\section{Phonon window and non-equilibrium self-energy in time-resolved photoemission}

\subsection{Statement}

Electrons of energy $E$, measured from the chemical potential, couple to local phonons of a single energy $W$. Let $f(E,t)$ be the occupation per spin state after a pump pulse, $N_0$ the density of states per site and spin, $g$ the coupling energy, and
\begin{equation}
n=\frac{1}{e^{W/k_BT}-1},\qquad \gamma=2\pi g^2N_0 ,
\label{eq:def}
\end{equation}
where $T$ is the lattice temperature. Write $f_\pm=f(E\pm W,t)$. Under premises P1--P5 below, four results hold.

\textbf{(A) Spectral width.} The retarded self-energy gives
\begin{equation}
\Gamma(E,t)\equiv-2\,\mathrm{Im}\,\Sigma^R(E,t)=\frac{\hbar}{\tau(E,t)}
=\gamma\,[\,2n+1+f_+-f_-\,],
\label{eq:width}
\end{equation}
and $\Gamma$ is the full width at half maximum of the photoemission line.

\textbf{(B) Phonon window.} In equilibrium at $T\to0$, $\Gamma=0$ for $|E|<W$ and $\Gamma=\gamma$ for $|E|>W$. In equilibrium at a finite temperature, the width at the chemical potential is
\begin{equation}
\Gamma(0)=\frac{2\gamma}{\sinh(W/k_BT)} .
\label{eq:centre}
\end{equation}

\textbf{(C) Redistribution by the pump.} Let $\delta f$ be the integrable change of $f$ at fixed $n$. Then
\begin{equation}
\int_{-\infty}^{\infty}\delta\,\mathrm{Im}\,\Sigma^R(E,t)\,dE=0 .
\label{eq:sum}
\end{equation}
If the initial state is the equilibrium state at $T\to0$, no pumped distribution lowers $\Gamma$ inside the window, and a pumped distribution that does not increase with energy cannot raise $\Gamma$ outside it.

\textbf{(D) Population decay.} Let $f_0(E)$ be the Fermi function at the lattice temperature and $\varphi=f-f_0$ the excess population, with $\varphi_\pm=\varphi(E\pm W,t)$. Then
\begin{equation}
\frac{\partial\varphi}{\partial t}=-\frac{\Gamma(E,t)}{\hbar}\,\varphi
+\frac{\gamma}{\hbar}\Big[(n+1-f_0)\,\varphi_++(n+f_0)\,\varphi_-\Big].
\label{eq:excess}
\end{equation}
The excess decays at the rate $\Gamma/\hbar$ if and only if the bracket, the refilling from energies $E\pm W$, vanishes. Weak pumping and $T\to0$ do not suffice for this: for $E>0$ they leave the term $\varphi(E+W,t)$.

\subsection{Premises and conventions}

In the proofs $\hbar=1$; final rates are divided by $\hbar$. The time difference is $s=t-t'$, and a transform is $A(E)=\int ds\,e^{iEs}A(s)$.

\textbf{P1 (model).} After the pump has ended, the Hamiltonian is
\begin{equation}
H=\sum_k\varepsilon_kc_k^\dagger c_k+W\sum_ib_i^\dagger b_i+g\sum_ic_i^\dagger c_i\,x_i,\qquad x_i=b_i+b_i^\dagger ,
\end{equation}
for each spin. The phonons stay in equilibrium at $T$.

\textbf{P2 (local Migdal self-energy).} With
\begin{align}
G_k^>(t,t')&=-i\langle c_k(t)c_k^\dagger(t')\rangle, & G_k^<(t,t')&=i\langle c_k^\dagger(t')c_k(t)\rangle,\\
D^>(t,t')&=-i\langle x(t)x(t')\rangle, & D^<(t,t')&=-i\langle x(t')x(t)\rangle,
\end{align}
the self-energy is the lowest-order phonon-exchange diagram without vertex corrections. Phonons on different sites are uncorrelated, so this diagram is diagonal in the site index and independent of $k$:
\begin{equation}
\Sigma^{\gtrless}(t,t')=i g^2D^{\gtrless}(t,t')\,G^{\gtrless}_{\rm loc}(t,t'),\qquad
G_{\rm loc}=\frac1M\sum_kG_k ,
\label{eq:migdal}
\end{equation}
with $M$ the number of sites. The mean-field term is a real energy independent of $k$ and is absorbed in the energy zero.

\textbf{P3 (generalised Kadanoff--Baym ansatz).} The two-time function follows from its equal-time value:
\begin{equation}
G_k^<(t,t')=iG_k^R(t,t')G_k^<(t',t')-iG_k^<(t,t)G_k^A(t,t') .
\label{eq:gkba}
\end{equation}
Inside the self-energy and the collision integral, $G^{R}$ and $G^A$ are the free propagators.

\textbf{P4 (slow populations, flat band).} Populations depend on $k$ through $\varepsilon_k$, and their change during the memory time of the self-energy is dropped. Initial correlations are dropped as well. The density of states equals $N_0$ at all energies that enter.

\textbf{P5 (probe).} The photoemission matrix element is constant and set to one. The probe envelope varies slowly on the time $\hbar/\Gamma$. During the probe $\Gamma$ is constant in time, and it is constant in energy across the line. The real part of $\Sigma^R$ is absorbed in $\varepsilon_k$.

\subsection{Proof of (A)}

\textbf{Step 1: propagators.} The free retarded function is $G_k^R=-i\theta(s)e^{-i\varepsilon_ks}$, the advanced one is $G_k^A=i\theta(-s)e^{-i\varepsilon_ks}$, and $G_k^<(t,t)=if(\varepsilon_k,t)$. Insertion in \eqref{eq:gkba} gives, for either sign of $s$, the factor $ie^{-i\varepsilon_ks}$ times the occupation at the earlier time. By P4 this occupation is taken at $t$. The same argument for empty states gives $G^>$. Summation over $k$ yields
\begin{equation}
G^<_{\rm loc}=i\int d\varepsilon\,N_0f(\varepsilon,t)e^{-i\varepsilon s},\qquad
G^>_{\rm loc}=-i\int d\varepsilon\,N_0[1-f(\varepsilon,t)]e^{-i\varepsilon s}.
\label{eq:gloc}
\end{equation}

The free phonon operators evolve as $b(t)=b\,e^{-iWt}$, with $\langle b^\dagger b\rangle=n$ and $\langle bb^\dagger\rangle=n+1$. Hence
\begin{equation}
D^>=-i\big[(n+1)e^{-iWs}+ne^{iWs}\big],\qquad
D^<=-i\big[(n+1)e^{iWs}+ne^{-iWs}\big].
\label{eq:phonon}
\end{equation}

\textbf{Step 2: greater and lesser self-energy.} Insert \eqref{eq:gloc} and \eqref{eq:phonon} in \eqref{eq:migdal}. The prefactor of $\Sigma^>$ is $i(-i)(-i)=-i$, and that of $\Sigma^<$ is $i(-i)(i)=i$. The integral over $s$ gives $2\pi\delta(E-\varepsilon\mp W)$ for the phonon factor $e^{\mp iWs}$. Therefore
\begin{align}
i\Sigma^>(E,t)&=\gamma P_{\rm out}, & P_{\rm out}&=(n+1)(1-f_-)+n(1-f_+),\label{eq:out}\\
-i\Sigma^<(E,t)&=\gamma P_{\rm in}, & P_{\rm in}&=(n+1)f_++nf_- .\label{eq:in}
\end{align}
$P_{\rm out}$ contains emission into an empty state at $E-W$ and absorption into an empty state at $E+W$. $P_{\rm in}$ contains the reverse processes.

\textbf{Step 3: retarded part.} From $\Sigma^R(s)=\theta(s)[\Sigma^>(s)-\Sigma^<(s)]$ and $\Sigma^A(E)=[\Sigma^R(E)]^*$ follows $2i\,\mathrm{Im}\,\Sigma^R=\Sigma^R-\Sigma^A=\Sigma^>-\Sigma^<$. Thus
\begin{equation}
-2\,\mathrm{Im}\,\Sigma^R=i(\Sigma^>-\Sigma^<)=\gamma(P_{\rm out}+P_{\rm in}).
\end{equation}
In the sum, $f_-$ has the coefficient $-(n+1)+n=-1$, $f_+$ has the coefficient $-n+(n+1)=1$, and the constant is $2n+1$. This is \eqref{eq:width}.

\textbf{Step 4: photoemission line.} With $\Gamma$ constant across the line, the Dyson equation gives $G_k^R(E)=1/(E-\varepsilon_k+i\Gamma/2)$, hence $G_k^R=-i\theta(s)e^{-i\varepsilon_ks-\Gamma s/2}$. For a probe envelope $S$ centred at $t$, the intensity is
\begin{equation}
I_k(E,t)=\int dt_1dt_2\,S(t_1-t)S(t_2-t)\,e^{iE(t_1-t_2)}\,(-i)G_k^<(t_1,t_2).
\end{equation}
Now \eqref{eq:gkba} is used with the damped propagator. Let $u$ be the earlier of the two times. The occupation enters at $u$, and the envelope is equal at both times by P5. The two time orders are complex conjugates, so
\begin{align}
I_k(E,t)&=\int du\,S^2(u-t)f(\varepsilon_k,u)\;2\,\mathrm{Re}\int_0^\infty ds\,e^{i(E-\varepsilon_k)s-\Gamma s/2}\nonumber\\
&=\frac{\Gamma}{(E-\varepsilon_k)^2+\Gamma^2/4}\int du\,S^2(u-t)f(\varepsilon_k,u).
\label{eq:line}
\end{align}
The Lorentzian has the full width $\Gamma$. The line width measures $\mathrm{Im}\,\Sigma^R$, and the line area measures the population averaged over the probe. $\square$

\subsection{Proof of (B)}

At $T\to0$, $n=0$ and $f_0(E)=\theta(-E)$. For $|E|<W$ the energy $E+W$ is positive and $E-W$ is negative, so $f_+=0$, $f_-=1$, and \eqref{eq:width} vanishes. An electron cannot emit a phonon because the final state is full, and a hole cannot be filled from above because the initial state is empty. For $|E|>W$ both energies lie on the same side of zero, so $f_+=f_-$ and $\Gamma=\gamma$.

At finite $T$ and $E=0$, $2n+1=\coth(W/2k_BT)$ and $f_0(W)-f_0(-W)=-\tanh(W/2k_BT)$. Since $\coth y-\tanh y=2/\sinh 2y$, \eqref{eq:centre} follows. $\square$

\subsection{Proof of (C)}

At fixed $n$, \eqref{eq:width} gives
\begin{equation}
\delta\Gamma(E,t)=\gamma\,[\delta f(E+W,t)-\delta f(E-W,t)] .
\label{eq:dgamma}
\end{equation}
Both terms have the same integral over all $E$, because a shift of the variable maps one onto the other and $\delta f$ is integrable. Their difference integrates to zero, which is \eqref{eq:sum}.

For the signs, set $n=0$ and write $\Gamma=\gamma[f_++(1-f_-)]$. Both terms are non-negative because $0\le f\le1$. Inside the window the initial width is zero, so no distribution can lower it. Outside the window the initial width is $\gamma$. If $f$ does not increase with energy, then $f_+\le f_-$ and $\Gamma\le\gamma$.

The area gained inside the window follows from \eqref{eq:dgamma} by the same shifts:
\begin{equation}
\int_{-W}^{W}\delta\Gamma\,dE=\gamma\left[\int_0^{2W}\delta f\,dE-\int_{-2W}^{0}\delta f\,dE\right].
\label{eq:area}
\end{equation}
By \eqref{eq:sum} the same area is lost outside. Suppose that the pump changes a Fermi function of temperature $T$ into one of temperature $T_e$ with the same chemical potential. Then $\delta f$ is odd in $E$, and the two integrals in \eqref{eq:area} are opposite. With
\begin{equation}
L(\Theta)=\int_0^{2W}\frac{dE}{e^{E/k_B\Theta}+1}=k_B\Theta\,\ln\frac{2}{1+e^{-2W/k_B\Theta}},
\end{equation}
the mean change of the width over the window is
\begin{equation}
\overline{\delta\Gamma}=\frac{1}{2W}\int_{-W}^{W}\delta\Gamma\,dE=\frac{\gamma}{W}\,[L(T_e)-L(T)].
\label{eq:mean}
\end{equation}
$\square$

\subsection{Proof of (D)}

\textbf{Step 1: kinetic equation.} The Kadanoff--Baym equations for $G_k^<$ in its two time arguments are
\begin{align}
i\partial_tG_k^<&=\varepsilon_kG_k^<+\Sigma^R\!\circ G_k^<+\Sigma^<\!\circ G_k^A,\\
-i\partial_{t'}G_k^<&=\varepsilon_kG_k^<+G_k^R\circ\Sigma^<+G_k^<\circ\Sigma^A,
\end{align}
where $\circ$ is integration over the intermediate time. Subtract them and set $t'=t$. The left side becomes $i\,\partial_t(if)=-\partial_tf$. By P4 each product on the right becomes an energy integral of transforms:
\begin{align}
-\partial_tf(\varepsilon_k,t)&=\int\frac{dE}{2\pi}\big[(\Sigma^R-\Sigma^A)G_k^<-(G_k^R-G_k^A)\Sigma^<\big]\nonumber\\
&=\int\frac{dE}{2\pi}\big[\Sigma^>G_k^<-\Sigma^<G_k^>\big].
\end{align}
The second line uses $\Sigma^R-\Sigma^A=\Sigma^>-\Sigma^<$ and the same relation for $G_k$; the products $\Sigma^<G_k^<$ cancel. Insert $G_k^<(E)=2\pi if\delta(E-\varepsilon_k)$ and $G_k^>(E)=-2\pi i(1-f)\delta(E-\varepsilon_k)$, then use \eqref{eq:out} and \eqref{eq:in}. With $\hbar$ restored,
\begin{equation}
\frac{\partial f}{\partial t}=\frac{\gamma}{\hbar}\big[(1-f)P_{\rm in}-fP_{\rm out}\big]
=-\frac{\Gamma}{\hbar}f+\frac{\gamma}{\hbar}P_{\rm in}.
\label{eq:kinetic}
\end{equation}

\textbf{Step 2: equilibrium.} For $f=f_0$ the right side vanishes by detailed balance. From $(1-f_0)/f_0=e^{E/k_BT}$ and $(n+1)/n=e^{W/k_BT}$ follows
\begin{equation}
(n+1)f_0(E)[1-f_0(E-W)]=n\,[1-f_0(E)]f_0(E-W),
\end{equation}
and the pair $E$, $E+W$ balances in the same way.

\textbf{Step 3: subtraction.} Let $\Gamma_0$ be the width for $f_0$. Since $\Gamma-\Gamma_0=\gamma(\varphi_+-\varphi_-)$,
\begin{equation}
\Gamma f-\Gamma_0f_0=\Gamma\varphi+\gamma f_0(\varphi_+-\varphi_-).
\end{equation}
The change of $P_{\rm in}$ is $(n+1)\varphi_++n\varphi_-$. Subtracting the equilibrium form of \eqref{eq:kinetic} gives \eqref{eq:excess}, with no expansion in $\varphi$. At finite $T$ both refilling coefficients are positive, because $0<f_0<1$ and $n>0$. If $\varphi_+$ and $\varphi_-$ are both positive, the bracket in \eqref{eq:excess} is therefore positive, and $\partial\varphi/\partial t>-\Gamma\varphi/\hbar$.

\textbf{Step 4: weak pumping at $T\to0$.} For $E>0$ the coefficients in \eqref{eq:excess} tend to 1 and 0, which leaves $\varphi(E+W,t)$. Let the pump populate no state above $E_{\max}$, and take $E_{\max}-W<E<E_{\max}$ with $E>2W$. Without phonon absorption the states above $E_{\max}$ stay empty. Denote by $\varphi_{\rm a}$ the excess at $E$ and by $\varphi_{\rm b}$ the excess at $E-W$. To first order in the excess,
\begin{equation}
\dot\varphi_{\rm a}=-\frac{\gamma}{\hbar}\varphi_{\rm a},\qquad
\dot\varphi_{\rm b}=-\frac{\gamma}{\hbar}(\varphi_{\rm b}-\varphi_{\rm a}),
\end{equation}
with the solutions
\begin{equation}
\varphi_{\rm a}(t)=\varphi_{\rm a}(0)e^{-\gamma t/\hbar},\qquad
\varphi_{\rm b}(t)=\Big[\varphi_{\rm b}(0)+\varphi_{\rm a}(0)\frac{\gamma t}{\hbar}\Big]e^{-\gamma t/\hbar}.
\label{eq:ladder}
\end{equation}
The upper level decays at the rate given by its line width. The lower level has the same width, but for $\varphi_{\rm b}(0)=\varphi_{\rm a}(0)$ its population initially does not change. $\square$

\subsection{Numerical illustration: model of a Mo(110) surface state}

The surface state is represented by the flat band of P4 with assumed parameters: phonon energy $W=$ 30 meV, coupling $g=$ 20 meV, and density of states $N_0=$ 0.5 eV$^{-1}$ per surface site and spin. The lattice is held at $T=$ 50 K. At the instant considered, the pumped electrons are assumed to follow a Fermi function with $T_e=$ 300 K and unchanged chemical potential. The results belong to this model.

Equation \eqref{eq:def} gives $\gamma=$ 1.26 meV, or $\hbar/\gamma=$ 524 fs. This $\gamma$ is smaller than both $k_BT$ and $W/10$. Equation \eqref{eq:width} gives the widths before and after pumping:

\begin{center}
\begin{tabular}{lcc}
\hline
Energy & $\Gamma$ before pump (meV) & $\Gamma$ after pump (meV)\\
\hline
$E=0$ & 0.0048 & 0.6020\\
$E=2W$ & 1.2578 & 0.9967\\
\hline
\end{tabular}
\end{center}

The pump broadens the line at the centre of the window and narrows it at $E=2W$. By \eqref{eq:mean}, the width averaged over the window rises by 0.524 meV, and \eqref{eq:sum} requires the same integrated loss outside.

The redistribution by the pump, result (C), is shown by plotting $\Gamma(E)$ from \eqref{eq:width} for electrons at 50 K before pumping and at 300 K after it, with the lattice held at 50 K, $W=$ 30 meV, $g=$ 20 meV and $N_0=$ 0.5 eV$^{-1}$. The pump fills in the phonon window and rounds its edges. The two curves cross just outside $|E|=W$, and beyond the crossings the pumped line is the narrower one.

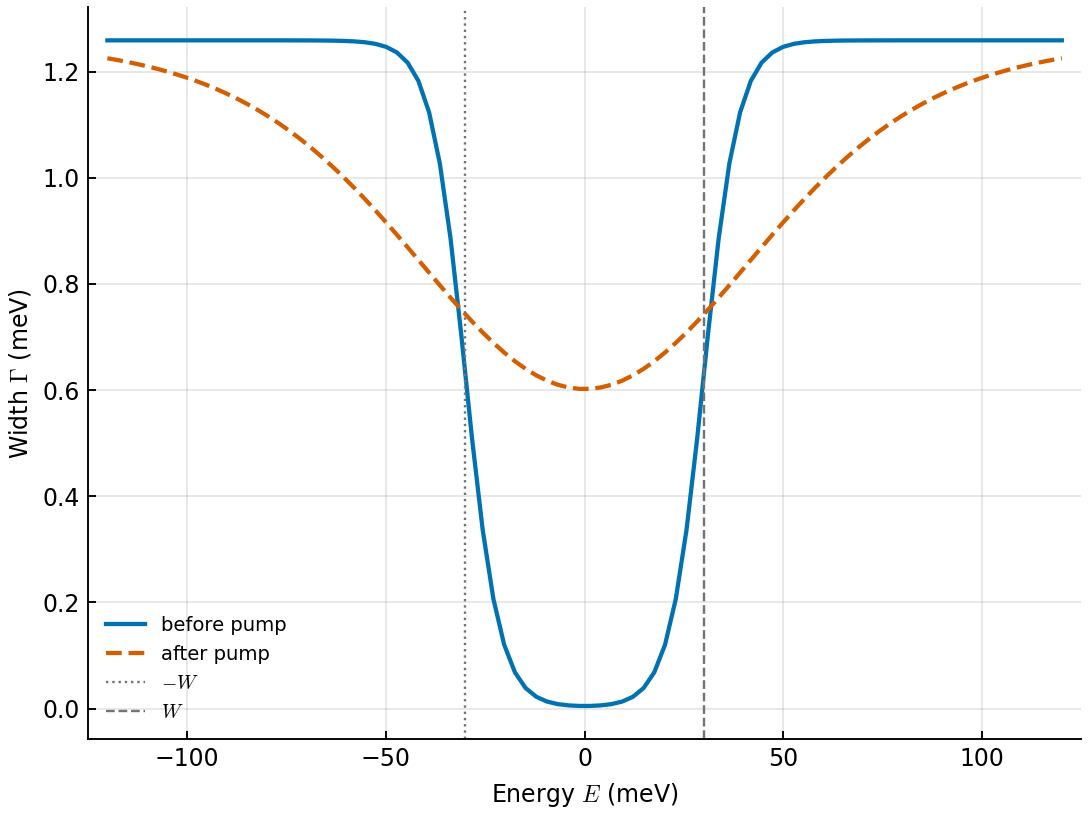

At $E=2W$ the pumped line width corresponds to a time $\hbar/\Gamma=$ 660 fs. The excess population there follows \eqref{eq:kinetic}, and its instantaneous decay time is
\begin{equation}
\tau_{\rm pop}=-\frac{\varphi}{\partial\varphi/\partial t} ,
\end{equation}
which evaluates to 1150 fs. The population time is longer than the line-width time because electrons arriving from $E\pm W$ replace part of the loss.